\section*{Impulsive Raman and displacive launching of coherent vibrations}

\textbf{Conventions.} $Q$ is the mean value of a normal coordinate of one unit cell. It is a length, with effective mass $\mu$ and angular frequency $\omega_0$. The mode is harmonic and undamped, and $F$ is the force per unit mass:
\begin{equation}\label{eq:osc}
\ddot Q+\omega_0^2Q=F(t),\qquad Q=\dot Q=0\ \text{before the pulse}.
\end{equation}
The pump intensity is $I(t)=\Phi g(t)$, with fluence $\Phi$ and a Gaussian envelope of unit area centred at $t=0$:
\begin{equation}\label{eq:g}
g(t)=\frac{e^{-t^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma},\qquad \sigma^2=\frac{\tau_p^2}{8\ln2}.
\end{equation}
Thus $\tau_p$ is the full width at half maximum of the intensity. $\Theta(t)$ is the unit step.

\subsection*{Problem 1. Kick and step}

Solve \eqref{eq:osc} for a general force. Specialise to a kick $F=J\delta(t)$ and to a step $F=F_0\Theta(t)$.

\textbf{Solution.} Take
\begin{equation}\label{eq:green}
Q(t)=\frac1{\omega_0}\int_{-\infty}^{t}\sin[\omega_0(t-t')]\,F(t')\,dt'.
\end{equation}
The first derivative has no boundary term, since $\sin0=0$. The second derivative has the boundary term $F(t)$ and the integral $-\omega_0^2Q$. So \eqref{eq:green} solves \eqref{eq:osc} and starts from rest. For $t>0$,
\begin{equation}\label{eq:ideal}
Q_{\rm kick}=\frac{J}{\omega_0}\sin\omega_0t,\qquad
Q_{\rm step}=\frac{F_0}{\omega_0^2}\,(1-\cos\omega_0t).
\end{equation}
The kick supplies a velocity $J$ and leaves the equilibrium at $Q=0$. The step moves the equilibrium to $F_0/\omega_0^2$, so the mode starts at a turning point. The first extremum after $t=0$ comes at a quarter period for the kick and at half a period for the step.

\subsection*{Problem 2. Origin of the two forces}

(a) Far from resonance, let the cell have a real, instantaneous polarisability tensor $\alpha(Q)=\alpha_0+\alpha'Q$. Find $F$.

(b) On resonance, let the pump populate an excited state of the same curvature, with its minimum shifted by $\Delta$ and with decay rate $\gamma$. Assume that excitation and decay are rate processes that neither depend on nor change the nuclear position and momentum. Find $F$ to first order in $\Phi$.

\textbf{Solution.} (a) The field at the cell is $\mathbf E=\mathbf e\,E_0(t)\cos\omega_Lt$, with a real unit vector $\mathbf e$ and $I=\epsilon_0cE_0^2/2$. Its interaction energy is $-\frac12\mathbf E\cdot\alpha\mathbf E$. For $\omega_L\gg\omega_0$ and $\omega_L\gg1/\tau_p$, average over the optical cycle: $U=-\frac14E_0^2\,\mathbf e\cdot\alpha\,\mathbf e$. Then $F=-\mu^{-1}\partial U/\partial Q$ gives
\begin{equation}\label{eq:raman}
F_R(t)=Jg(t),\qquad J=\frac{\Phi\,\mathbf e\cdot\alpha'\mathbf e}{2\mu\epsilon_0c}.
\end{equation}
This Raman force follows the intensity. It becomes a kick as $\tau_p\to0$.

(b) At coordinate $x$ the two potentials are $\frac12\mu\omega_0^2x^2$ and $\frac12\mu\omega_0^2(x-\Delta)^2$ plus a constant. Both forces are linear in $x$, and the transitions change neither mean position nor mean momentum. With excited population $n$, Ehrenfest's theorem gives $\ddot Q=-\omega_0^2(Q-n\Delta)$. To first order in $\Phi$, $\dot n=n_0g-\gamma n$, where $n_0\propto\Phi$ is the total excitation probability, $n_0\ll1$. Hence
\begin{equation}\label{eq:disp}
F_D(t)=F_0\,s(t),\qquad F_0=\omega_0^2n_0\Delta,
\end{equation}
where, on completing the square,
\begin{equation}\label{eq:s}
s(t)=\int_{-\infty}^{t}g(t')\,e^{-\gamma(t-t')}dt'
=\frac12\,e^{\gamma^2\sigma^2/2-\gamma t}\,
\operatorname{erfc}\frac{\gamma\sigma^2-t}{\sqrt2\,\sigma}.
\end{equation}
For $\gamma=0$ this displacive force follows the time integral of the intensity. It then becomes a step as $\tau_p\to0$.

\subsection*{Problem 3. Finite pulse duration}

Find the motion after a Gaussian pulse, for the Raman force and for the displacive force with $\gamma=0$. Which $\tau_p$ halves the oscillation amplitude at fixed fluence?

\textbf{Solution.} Each force is the convolution of $g$ with its $\tau_p\to0$ form. Equation \eqref{eq:osc} is linear and time invariant, so
\begin{equation}\label{eq:conv}
Q(t)=\int_{-\infty}^{t}g(t')\,q(t-t')\,dt',
\end{equation}
with $q$ the response for $\tau_p\to0$. Consider a term $C\cos(\omega_0t+\beta)$ in $q$, and extend the upper limit to infinity. Since $g$ is even, the integral of $g(t')\sin\omega_0t'$ vanishes. The term becomes
\begin{equation}\label{eq:rem}
CG\cos(\omega_0t+\beta)+r(t),\qquad
|r(t)|\le\frac{|C|}{2}\operatorname{erfc}\frac{t}{\sqrt2\,\sigma},
\end{equation}
with $G=\int_{-\infty}^{\infty}g(t')\cos\omega_0t'\,dt'$. The bound is $|C|$ times the area of $g$ beyond $t$. At $t=\tau_p$ it is 0.927 per cent of $|C|$. ``After the pulse'' means times at which this area is dropped.

Use $\dot g=-tg/\sigma^2$ and integrate by parts: $dG/d\omega_0=-\sigma^2\omega_0G$, with $G=1$ at $\omega_0=0$. Therefore
\begin{equation}\label{eq:G}
G=e^{-\omega_0^2\sigma^2/2}=\exp\!\left(-\frac{\omega_0^2\tau_p^2}{16\ln2}\right).
\end{equation}
A constant term in $q$ is multiplied by the area of $g$, which is one. After the pulse,
\begin{equation}\label{eq:after}
Q_R=\frac{J}{\omega_0}\,G\sin\omega_0t,\qquad
Q_D=\frac{F_0}{\omega_0^2}\,(1-G\cos\omega_0t).
\end{equation}
Both oscillations are reduced by the same factor. Their phases, referred to the pulse centre, are unchanged, as is the displacive shift of the equilibrium. The amplitude is halved at
\begin{equation}\label{eq:half}
\tau_{1/2}=\frac{4\ln2}{\omega_0},
\end{equation}
which is 0.441 of the vibrational period.

\subsection*{Problem 4. From cosine to sine}

Let the displacive force decay at any rate $\gamma\ge0$. Find the amplitude and phase of the oscillation, and the limits of slow and fast decay.

\textbf{Solution.} Insert $F=F_0\Theta(t)e^{-\gamma t}$ in \eqref{eq:green}. For $t>0$,
\begin{equation}\label{eq:decay}
q(t)=\frac{F_0}{\omega_0^2+\gamma^2}\left(e^{-\gamma t}-\cos\omega_0t+\frac{\gamma}{\omega_0}\sin\omega_0t\right).
\end{equation}
The two oscillating terms combine into $-C\cos(\omega_0t+\varphi)$, with
\begin{equation}\label{eq:phase}
\tan\varphi=\frac{\gamma}{\omega_0},\qquad
C=\frac{F_0}{\omega_0^2}\cos\varphi,\qquad 0\le\varphi<\frac\pi2.
\end{equation}
In the convolution \eqref{eq:conv} the exponential turns into $s(t)$, and the oscillation follows \eqref{eq:rem}. After the pulse,
\begin{equation}\label{eq:full}
Q(t)=B(t)-CG\cos(\omega_0t+\varphi),\qquad
B(t)=\frac{F_0}{\omega_0^2}\cos^2\!\varphi\;s(t).
\end{equation}
The background $B$ is the moving centre of the oscillation.

\emph{Slow decay.} For $\gamma\to0$, $\varphi\to0$ and \eqref{eq:full} reduces to $Q_D$.

\emph{Fast decay.} Let $\gamma\to\infty$ at fixed impulse $J=F_0/\gamma$. Then $\varphi\to\pi/2$, $C\to J/\omega_0$ and $B\to0$, so \eqref{eq:full} reduces to $Q_R$. At finite $\gamma>0$ the oscillation is $CG\sin(\omega_0t-\delta)$, with lag
\begin{equation}\label{eq:lag}
\delta=\frac\pi2-\varphi=\arctan\frac{\omega_0}{\gamma}.
\end{equation}
The phase measures the lifetime of the force against $1/\omega_0$. A sine therefore does not prove that the excitation was off resonance.

\subsection*{Problem 5. Symmetry: $A_{1g}$ and $E_g$ modes}

Assume a cell of point group $D_{3d}$, with $z$ along the threefold axis and $x$ along a twofold axis. It has an $A_{1g}$ coordinate $Q_A$ of frequency $\omega_A$. It also has an $E_g$ pair $\mathbf Q_E$ of frequency $\omega_E$, transforming as $(x^2-y^2,\,2xy)$. The pump has $\mathbf e=(\cos\theta,\sin\theta,0)$. Write $\mathbf u(\theta)=(\cos2\theta,\sin2\theta)$.

(a) Find the dependence of the Raman kicks on $\theta$.

(b) Assume three equivalent excited states $k=0,1,2$, with transition dipoles in the $xy$ plane at angles $\theta_k=2\pi k/3$. State $k$ shifts the minimum by $\Delta_A$ along $Q_A$ and by $\Delta_E\mathbf u(\theta_k)$ in the $E_g$ plane. Each state decays at rate $\gamma_0$ and transfers population to each of the other two at rate $\kappa$. All these processes obey the premises of Problem 2(b). Find the displacive forces.

\textbf{Solution.} (a) The combination $e_x^2+e_y^2=1$ is $A_{1g}$, and $(e_x^2-e_y^2,\,2e_xe_y)=\mathbf u(\theta)$ is $E_g$. The energy is invariant, so each couples to the coordinate of its own symmetry. The part of $\mathbf e\cdot\alpha\,\mathbf e$ linear in the coordinates is $aQ_A+b\,\mathbf u(\theta)\cdot\mathbf Q_E$, with constants $a$ and $b$. By \eqref{eq:raman},
\begin{equation}\label{eq:kicks}
J_A\propto a,\qquad \mathbf J_E\propto b\,\mathbf u(\theta).
\end{equation}
Both modes start as sines.

(b) The excitation rate is proportional to the squared projection of $\mathbf e$ on the dipole:
\begin{equation}\label{eq:rate}
\dot n_k=\tfrac23n_0\cos^2(\theta-\theta_k)\,g(t)-\gamma_0n_k+\kappa\sum_l(n_l-n_k).
\end{equation}
Define $N=\sum_kn_k$ and $\mathbf M=\sum_kn_k\mathbf u(\theta_k)$. As in Problem 2(b), $F_A=\omega_A^2\Delta_AN$ and $\mathbf F_E=\omega_E^2\Delta_E\mathbf M$. The sums $\sum_ke^{2i\theta_k}$ and $\sum_ke^{4i\theta_k}$ vanish, so
\begin{equation}\label{eq:sums}
\sum_k\cos^2(\theta-\theta_k)=\frac32,\qquad
\sum_k\cos^2(\theta-\theta_k)\,\mathbf u(\theta_k)=\frac34\,\mathbf u(\theta).
\end{equation}
The transfer term in \eqref{eq:rate} equals $\kappa(N-3n_k)$. It cancels in $\dot N$ and contributes $-3\kappa\mathbf M$ to $\dot{\mathbf M}$:
\begin{equation}\label{eq:NM}
\dot N=n_0g-\gamma_0N,\qquad
\dot{\mathbf M}=\tfrac12n_0\,\mathbf u(\theta)\,g-(\gamma_0+3\kappa)\mathbf M.
\end{equation}
Problem 4 now applies to each mode, with the $E_g$ motion along $\mathbf u(\theta)$:
\begin{equation}\label{eq:modes}
\begin{aligned}
\gamma_A&=\gamma_0, & C_A&=n_0\Delta_A\cos\varphi_A,\\
\gamma_E&=\gamma_0+3\kappa, & C_E&=\tfrac12n_0\Delta_E\cos\varphi_E.
\end{aligned}
\end{equation}
The $A_{1g}$ force lasts as long as the total population. The $E_g$ force lasts as long as the imbalance among the three states. Turning the polarisation by $\pi/2$ reverses the $E_g$ motion and leaves the $A_{1g}$ motion unchanged, for either mechanism.

\subsection*{Problem 6. A model of the Sb $A_{1g}$ and $E_g$ modes}

Represent an antimony contact film by the cell of Problem 5. The symmetry, the level scheme and the following round parameters are assumed, so the results belong to the model:
\begin{itemize}
\item frequencies $\omega_A/2\pi=$ 4.5 THz and $\omega_E/2\pi=$ 3.5 THz;
\item lifetime $1/\gamma_0=$ 2 ps and transfer time $1/\kappa=$ 20 fs;
\item shifts $\Delta_A=$ 20 pm and $\Delta_E=$ 20 pm;
\item excitation probability $n_0=$ 0.02, and no off-resonant force, $a=b=0$.
\end{itemize}
(a) Find the phases. (b) Find the amplitudes for $\tau_p=$ 50 fs and 150 fs at equal fluence. (c) Which Raman kick would give the same $E_g$ amplitude, and how do the two oscillations differ?

\textbf{Solution.} (a) From \eqref{eq:modes} and \eqref{eq:phase}:
\begin{center}
\begin{tabular}{lcccc}
mode & $\gamma/\omega_0$ & $\varphi$ (degrees) & $C$ (pm) & $\tau_{1/2}$ (fs)\\
\hline
$A_{1g}$ & 0.0177 & 1.01 & 0.400 & 98.1\\
$E_g$ & 6.84 & 81.7 & 0.0289 & 126
\end{tabular}
\end{center}
The last column is \eqref{eq:half}. The $A_{1g}$ oscillation is close to $-\cos\omega_At$, and the $E_g$ oscillation is close to $\sin\omega_Et$.

The phase relation \eqref{eq:phase} puts both modes on one curve, $\varphi=\arctan(\gamma/\omega_0)$, plotted here on a logarithmic axis of $\gamma/\omega_0$. The phase rises from the cosine limit of a step ($\varphi=0$) to the sine limit of a kick ($\varphi=\pi/2$) and is halfway at $\gamma=\omega_0$. The vertical lines mark the two modes of the model, which lie on opposite sides of this crossover: $A_{1g}$ at $\gamma/\omega_0=$ 0.0177 and $E_g$ at 6.84.

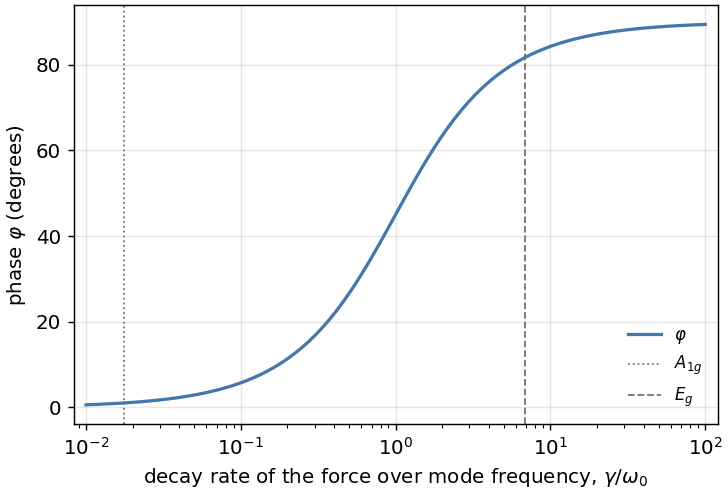

Take the shorter pulse and $t=4\tau_p$. The $A_{1g}$ centre is still displaced by $B=$ 0.362 pm. The $E_g$ centre has returned to within a thousandth of the $E_g$ oscillation amplitude.

(b) From \eqref{eq:G}:
\begin{center}
\begin{tabular}{cccccc}
$\tau_p$ (fs) & $G_A$ & $G_E$ & $C_AG_A$ (pm) & $C_EG_E$ (pm) & $C_EG_E/C_AG_A$\\
\hline
50 & 0.835 & 0.897 & 0.334 & 0.0259 & 0.0776\\
150 & 0.198 & 0.375 & 0.0790 & 0.0108 & 0.137
\end{tabular}
\end{center}
The amplitude ratio is
\begin{equation}\label{eq:ratio}
\frac{C_EG_E}{C_AG_A}=\frac{\Delta_E\cos\varphi_E}{2\Delta_A\cos\varphi_A}\,
\exp\!\left[\frac{(\omega_A^2-\omega_E^2)\,\tau_p^2}{16\ln2}\right].
\end{equation}
Although the shifts are equal, the $E_g$ mode is the weaker for both pulses. The angular sum costs it a factor $1/2$, and its short-lived force a factor $\cos\varphi_E=$ 0.145. The longer pulse reduces both amplitudes and raises the ratio, because $\omega_A>\omega_E$.

(c) Compare \eqref{eq:after} with \eqref{eq:full}. The amplitudes agree for a kick of size $J_E=\omega_EC_E=$ 0.636 m/s. Both oscillations carry the same factor $G_E$ and the same direction $\mathbf u(\theta)$, so neither pulse duration nor polarisation separates them. They differ in phase: by \eqref{eq:lag} the population-driven oscillation lags the Raman sine by $\delta=$ 8.31 degrees, a delay of $\delta/\omega_E=$ 6.60 fs.